## Where do the factors 5/24 and 5/36 and the $T^8$ law of the Gurzhi conductivity come from?

**Question.** I am looking at lattice heat flow along crystals of millimetre size at a few kelvin, with antimony in mind. Let $\tau_N$ and $\tau_R$ be the relaxation times of normal and resistive phonon collisions, and $l_N=v\tau_N$ and $l_R=v\tau_R$ the free paths. For $l_N\ll R$ and $l_Nl_R\gg R^2$ I was given

$$\kappa=\frac{5CR^2}{24\,\tau_N}\ \text{(rod of radius }R),\qquad \kappa=\frac{5CW^2}{36\,\tau_N}\ \text{(slab of thickness }W),$$

where $C$ is the heat capacity per volume. How do the factors follow from the Boltzmann equation, why does $\tau_R$ drop out, and when is $\kappa\propto R^2T^8$? What would a rod two millimetres thick conduct?

---

**Answer.** Normal collisions conserve phonon momentum, so the phonons flow like a viscous fluid that loses its momentum at the wall. The derivation finds the viscosity, solves for the flow profile and averages it.

### 1. Premises

1. The lattice is an isotropic Debye crystal: three branches, $\omega=vq$, one speed $v$. Thermal wave numbers lie far below the zone boundary, so integrals over $q$ run to infinity.
2. The occupation $f$ obeys the stationary Boltzmann equation with two relaxation terms,
$$v\,\mathbf n\cdot\nabla f=-\frac{f-f_u}{\tau_N}-\frac{f-f_0}{\tau_R},\qquad \mathbf n=\mathbf q/q. \tag{1}$$
Here $f_0$ is the Bose function at the local temperature $T$, and $f_u$ is the same function with $\hbar\omega$ replaced by $\hbar\omega-\hbar\mathbf q\cdot\mathbf u$. Both times are independent of $\omega$. Normal collisions conserve energy and momentum, resistive ones energy; this fixes $T$ and the drift velocity $\mathbf u$.
3. The crystal is long in the $z$ direction, with $T=T_0-gz$ and constant $g>0$. All deviations from equilibrium are kept to first order in $g$, which requires $u\ll v$ and a small temperature drop along the section considered.
4. The wall is diffuse: phonons leave it with the equilibrium distribution at the local temperature.
5. $l_N\ll R$ and $l_Nl_R\gg R^2$. Together they give $l_R/l_N\gg R^2/l_N^2\gg1$. For the slab, $W$ replaces $R$.

The conductivity is $\kappa=\langle J\rangle/g$, where $J$ is the heat flux along $z$ and the brackets average over the cross-section. It is the lattice part: heat carried by electrons and holes is not included, while phonon scattering by them counts in $\tau_R$.

### 2. An equation for the energy in each direction

Let $e(\mathbf r,\mathbf n)$ be the phonon energy per volume and solid angle:

$$e=3\int_0^\infty\frac{q^2\,dq}{(2\pi)^3}\,\hbar\omega f .$$

In equilibrium it is $e_0=E(T)/4\pi$, with $E$ the thermal energy density and $C=dE/dT$. For the drifting distribution, expand to first order in $u$:

$$f_u-f_0=-\hbar q\,(\mathbf n\cdot\mathbf u)\frac{\partial f_0}{\partial(\hbar\omega)}=\frac{T}{v}\,(\mathbf n\cdot\mathbf u)\frac{\partial f_0}{\partial T}.$$

The second equality holds because $f_0$ depends on $\hbar\omega/k_BT$, so that $\partial f_0/\partial T=-(\hbar\omega/T)\,\partial f_0/\partial(\hbar\omega)$. Multiplying by $\hbar\omega$ and integrating gives

$$e_u-e_0=\frac{CT}{4\pi v}\,\mathbf n\cdot\mathbf u .$$

A phonon of energy $\hbar\omega$ has momentum $\hbar\omega\,\mathbf n/v$ and carries energy at velocity $v\mathbf n$. The heat flux is therefore $v^2$ times the momentum density. Since normal collisions conserve momentum, $e$ and $e_u$ have the same flux:

$$J=v\int n_z e_u\,d\Omega=\frac{CTu}{3},\qquad e_u-e_0=\frac{3\mu J}{4\pi v},\qquad \mu=n_z. \tag{2}$$

Now write $e=(E_0-Cgz)/4\pi+\psi$, where $E_0=E(T_0)$ and $\psi$ depends on direction and on the transverse position. With $i$ and $j$ running over $x$ and $y$ and repeated indices summed, (1) becomes

$$-\frac{v\mu Cg}{4\pi}+v\,n_i\partial_i\psi=-\frac{1}{\tau_N}\left(\psi-\frac{3\mu J}{4\pi v}\right)-\frac{\psi}{\tau_R}. \tag{3}$$

This equation and the wall condition, $\psi=0$ for directions leaving the wall, keep their form when $\psi(\mu)$ is replaced by $-\psi(-\mu)$. The solution is thus odd in $\mu$. It adds no energy density and no transverse heat flux, so a temperature uniform over the cross-section is consistent with energy conservation.

### 3. Momentum balance

Multiply (3) by $v\mu$ and integrate over all directions, using $\int\mu^2d\Omega=4\pi/3$ and $v\int\mu\psi\,d\Omega=J$. The normal term gives $-(J-J)/\tau_N=0$. What remains is

$$\frac{J}{\tau_R}+v^2\partial_iK_i=\frac{v^2Cg}{3},\qquad K_i=\int n_i\mu\,\psi\,d\Omega. \tag{4}$$

The right side is the driving force, $J/\tau_R$ the momentum loss in the bulk, and $K_i$ the sideways transport of $z$ momentum towards the wall.

### 4. The viscous term

Define $1/\tau=1/\tau_N+1/\tau_R$ and $l=v\tau$. Solving (3) for the undifferentiated $\psi$ gives a part proportional to $\mu$ plus a gradient term:

$$\psi=\tau\mu\left(\frac{3J}{4\pi v\tau_N}+\frac{vCg}{4\pi}\right)-l\,n_j\partial_j\psi. \tag{5}$$

Multiply by $n_i\mu$ and integrate. The first part contains $n_i\mu^2$, which is odd in $n_i$ and vanishes, so

$$K_i=-l\int n_in_j\mu\,\partial_j\psi\,d\Omega .$$

The explicit factor $l$ allows $\psi$ to be inserted at lowest order in $l/R$. There $\psi$ is proportional to $\mu$, and the definition of $J$ fixes the coefficient: $\psi\simeq3\mu J/4\pi v$. With $\int n_in_j\mu^2d\Omega=4\pi\delta_{ij}/15$,

$$K_i=-\frac{3l}{4\pi v}\,\frac{4\pi}{15}\,\partial_iJ=-\frac{\tau}{5}\,\partial_iJ. \tag{6}$$

The next term of $\psi$, from (5), is $-(3\tau/4\pi)\,n_j\mu\,\partial_jJ$. Its contribution to $K_i$ contains three transverse components of $\mathbf n$ and integrates to zero. Away from the wall layer, whose thickness is of order $l$, the relative correction to (6) is therefore of order $(l/R)^2$.

Inserting (6) into (4) gives the stationary Guyer–Krumhansl equation for this geometry:

$$\frac{J}{\tau_R}-\frac{v^2\tau}{5}\nabla_\perp^2J=\frac{v^2Cg}{3}. \tag{7}$$

### 5. What happens at the wall

Let $x$ point out of the crystal at the wall, and let $J_w$ be the flux there. Assume that arriving phonons ($n_x>0$) have the bulk form

$$\psi=\frac{3\mu J_w}{4\pi v}-\frac{3\tau}{4\pi}\,n_x\mu\,\partial_xJ ,$$

while departing phonons have $\psi=0$. The half-sphere integrals are

$$\int_{n_x>0}n_x\mu^2d\Omega=\frac{\pi}{4},\qquad \int_{n_x>0}n_x^2\mu^2d\Omega=\frac{2\pi}{15}.$$

At leading order, $K_x$ at the wall equals its bulk value (6), because (4) changes it across the layer by a fraction of order $l/R$. Hence

$$\frac{3J_w}{16v}-\frac{\tau}{10}\partial_xJ=-\frac{\tau}{5}\partial_xJ
\quad\Longrightarrow\quad J_w=-\frac{8}{15}\,l\,\partial_xJ. \tag{8}$$

Since $\partial_xJ$ is of order $J/R$, the flux at the wall is smaller than that inside by a factor of order $l/R$. At leading order the boundary condition is $J=0$.

### 6. The rod

With $J(R)=0$ and $J$ finite on the axis, (7) has the solution

$$J(r)=\frac{Cgv^2\tau_R}{3}\left[1-\frac{I_0(r/\lambda)}{I_0(R/\lambda)}\right],\qquad \lambda^2=\frac{l\,l_R}{5},$$

where $I_0$ and $I_1$ are modified Bessel functions. Since $\int_0^R I_0(r/\lambda)\,r\,dr=\lambda R\,I_1(R/\lambda)$, the average is

$$\kappa=\frac{Cv^2\tau_R}{3}\left[1-\frac{2I_1(s)}{s\,I_0(s)}\right],\qquad s=\frac R\lambda. \tag{9}$$

The condition $l_Nl_R\gg R^2$ makes $s$ small. The power series of the Bessel functions then give

$$1-\frac{2I_1(s)}{sI_0(s)}=\frac{s^2}{8}\left(1-\frac{s^2}{6}+\dots\right).$$

The prefactor of (9) grows as $\tau_R$, whereas $s^2=5R^2/(v^2\tau\tau_R)$ falls as $1/\tau_R$ at fixed $\tau$. The product is free of this factor:

$$\kappa=\frac{Cv^2\tau_R}{3}\cdot\frac{5R^2}{8v^2\tau\tau_R}=\frac{5CR^2}{24\,\tau}\;\longrightarrow\;\boxed{\kappa=\frac{5CR^2}{24\,\tau_N}} \tag{10}$$

The last step uses $\tau_R\gg\tau_N$, hence $\tau\to\tau_N$. Physically, momentum reaches the wall before resistive collisions destroy it. In the same limit the profile is the Poiseuille parabola

$$J(r)=\frac{5Cg}{12\,\tau_N}(R^2-r^2),$$

whose axial value is twice its mean.

Writing $\kappa=\tfrac13Cv\,l_{\rm eff}$ defines an effective free path

$$l_{\rm eff}=\frac{5R^2}{8\,l_N}.$$

It is much longer than $R$ because $l_N\ll R$. More frequent normal collisions raise $\kappa$: they lower the viscosity.

Two leading corrections follow from the steps above. Resistive scattering multiplies $\kappa$ by $1-5R^2/(6l_Nl_R)$. The wall flux (8), added to the parabola, multiplies it by $1+32l_N/(15R)$.

### 7. The slab

Let the faces be at $x=\pm W/2$. The solution of (7) that vanishes there has $\cosh(x/\lambda)/\cosh(W/2\lambda)$ in place of the ratio of Bessel functions. Its average gives

$$\kappa=\frac{Cv^2\tau_R}{3}\left[1-\frac{\tanh s}{s}\right],\qquad s=\frac{W}{2\lambda}.$$

For small $s$ the bracket tends to $s^2/3=5W^2/(12v^2\tau\tau_R)$. With $\tau\to\tau_N$,

$$\boxed{\kappa=\frac{5CW^2}{36\,\tau_N}}$$

Here $W$ is the full thickness.

### 8. The power of temperature

**Heat capacity.** With $y=\hbar vq/k_BT$,

$$C=\frac{3k_B}{2\pi^2}\left(\frac{k_BT}{\hbar v}\right)^3\int_0^\infty\frac{y^4e^y}{(e^y-1)^2}\,dy=\frac{2\pi^2}{5}\,k_B\left(\frac{k_BT}{\hbar v}\right)^3, \tag{11}$$

because the integral equals $4\pi^4/15$.

**Normal rate.** Take three-phonon collisions from cubic anharmonicity, treated by Fermi's golden rule. At long wavelengths the squared matrix element is proportional to $qq'q''$ times a function of directions. For linear branches, whose speeds $v_1,v_2,v_3$ may differ in this step, the rate for $\mathbf q+\mathbf q'\to\mathbf q''$ is

$$\frac1{\tau_N}\propto\int d^3q'\;qq'q''\,\bigl[f_0(q')-f_0(q'')\bigr]\,\delta(v_1q+v_2q'-v_3q''),\qquad \mathbf q''=\mathbf q+\mathbf q'.$$

Measure all wave numbers in units proportional to $T$. The volume element then gives $T^3$, the matrix element $T^3$ and the delta function $T^{-1}$, while the Bose functions contain no further $T$. The decay $\mathbf q\to\mathbf q'+\mathbf q''$ has the same powers. Hence $1/\tau_N=T^5$ times a function of the scaled wave vector. The single-time model of premise 2 replaces this function by a constant $B$:

$$\frac1{\tau_N}=BT^5. \tag{12}$$

**Result.** Inserting (11) and (12) into (10) gives

$$\boxed{\kappa=\frac{\pi^2}{12}\,\frac{k_B^4\,B\,R^2\,T^8}{(\hbar v)^3}}$$

Three powers come from the heat capacity and five from the falling viscosity.

**Temperature window.** Suppose $l_R$ is independent of temperature. With $l_N=v/(BT^5)$, the two conditions become

$$\frac{v}{BR}\ll T^5\ll\frac{v\,l_R}{BR^2}. \tag{13}$$

The edges of this window, where the inequalities become equalities, have the temperature ratio $(l_R/R)^{1/5}$.

### 9. A rod of millimetre size

Take a model crystal for the antimony setting: a rod of radius 1 mm at 4 K. The assumed parameters are a sound speed $v=$ 2200 m/s, a normal-scattering coefficient $B=$ 4 × 10⁴ s⁻¹ K⁻⁵ and a temperature-independent resistive time $\tau_R=$ 0.2 ms. The results below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Heat capacity | (11) | 735 J m⁻³ K⁻¹ |
| Normal time $\tau_N$ | $1/(BT^5)$ | 24.4 ns |
| Normal path $l_N$ | $v\tau_N$ | 0.0537 mm |
| Resistive path $l_R$ | $v\tau_R$ | 440 mm |
| First condition | $l_N/R$ | 0.0537 |
| Second condition | $R^2/(l_Nl_R)$ | 0.0423 |

Both ratios are below one tenth. Equation (10) gives

$$\kappa=\frac{5CR^2}{24\tau_N},$$

that is, **6270 W m⁻¹ K⁻¹**, with an effective free path of 11.6 mm. Of the two leading corrections, resistive scattering lowers this value by 3.5 percent and the wall flux raises it by 11 percent.

For a gradient of 0.1 K/m the rod carries 1.97 mW. By (2), the drift speed on the axis is 1.28 m/s, less than a thousandth of $v$, as the linear expansion requires.

The edges of the window (13) lie at 2.23 K and 7.53 K. At 4.5 K both ratios in the table are still below one tenth, and the $T^8$ law raises $\kappa$ by a factor of 2.57.

The lattice conductivity $\kappa$ from (9), which neglects the wall flux, is plotted against temperature together with the $T^8$ law (10) and the bulk limit $Cv^2\tau_R/3$, for fixed $R=$ 1 mm, $v=$ 2200 m/s, $B=$ 4 × 10⁴ s⁻¹ K⁻⁵ and $\tau_R=$ 0.2 ms. The full result follows the $T^8$ law at low temperature and lies clearly below it at the upper edge of the window, 7.53 K. Beyond that edge it bends towards the bulk limit, which grows only as $T^3$.

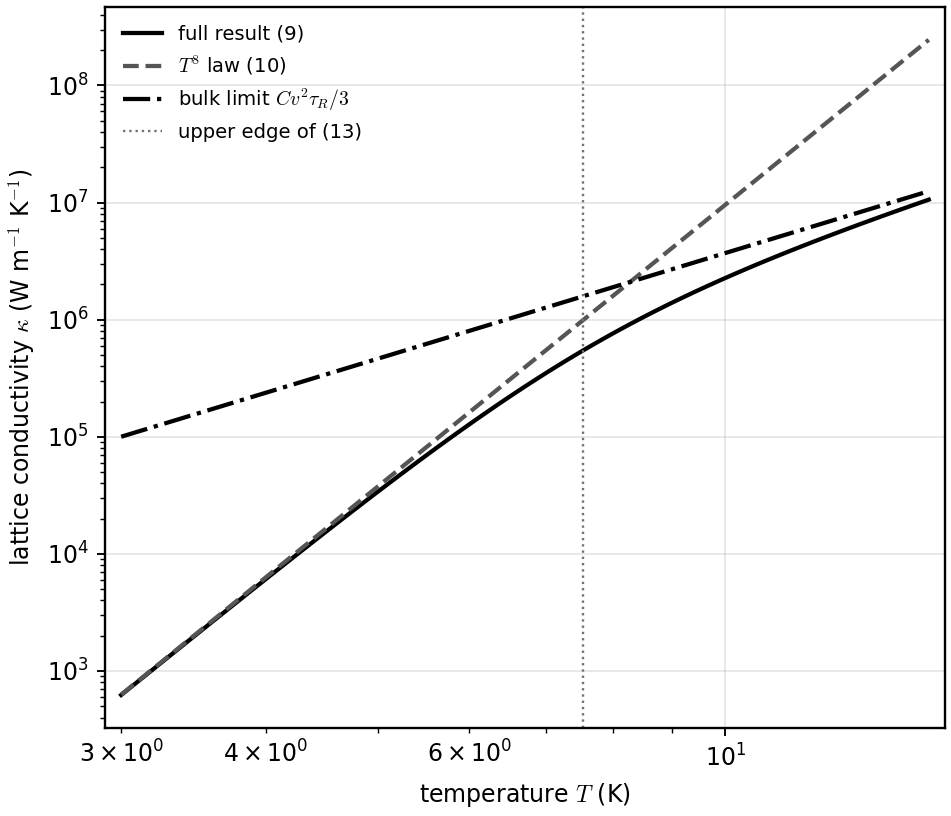

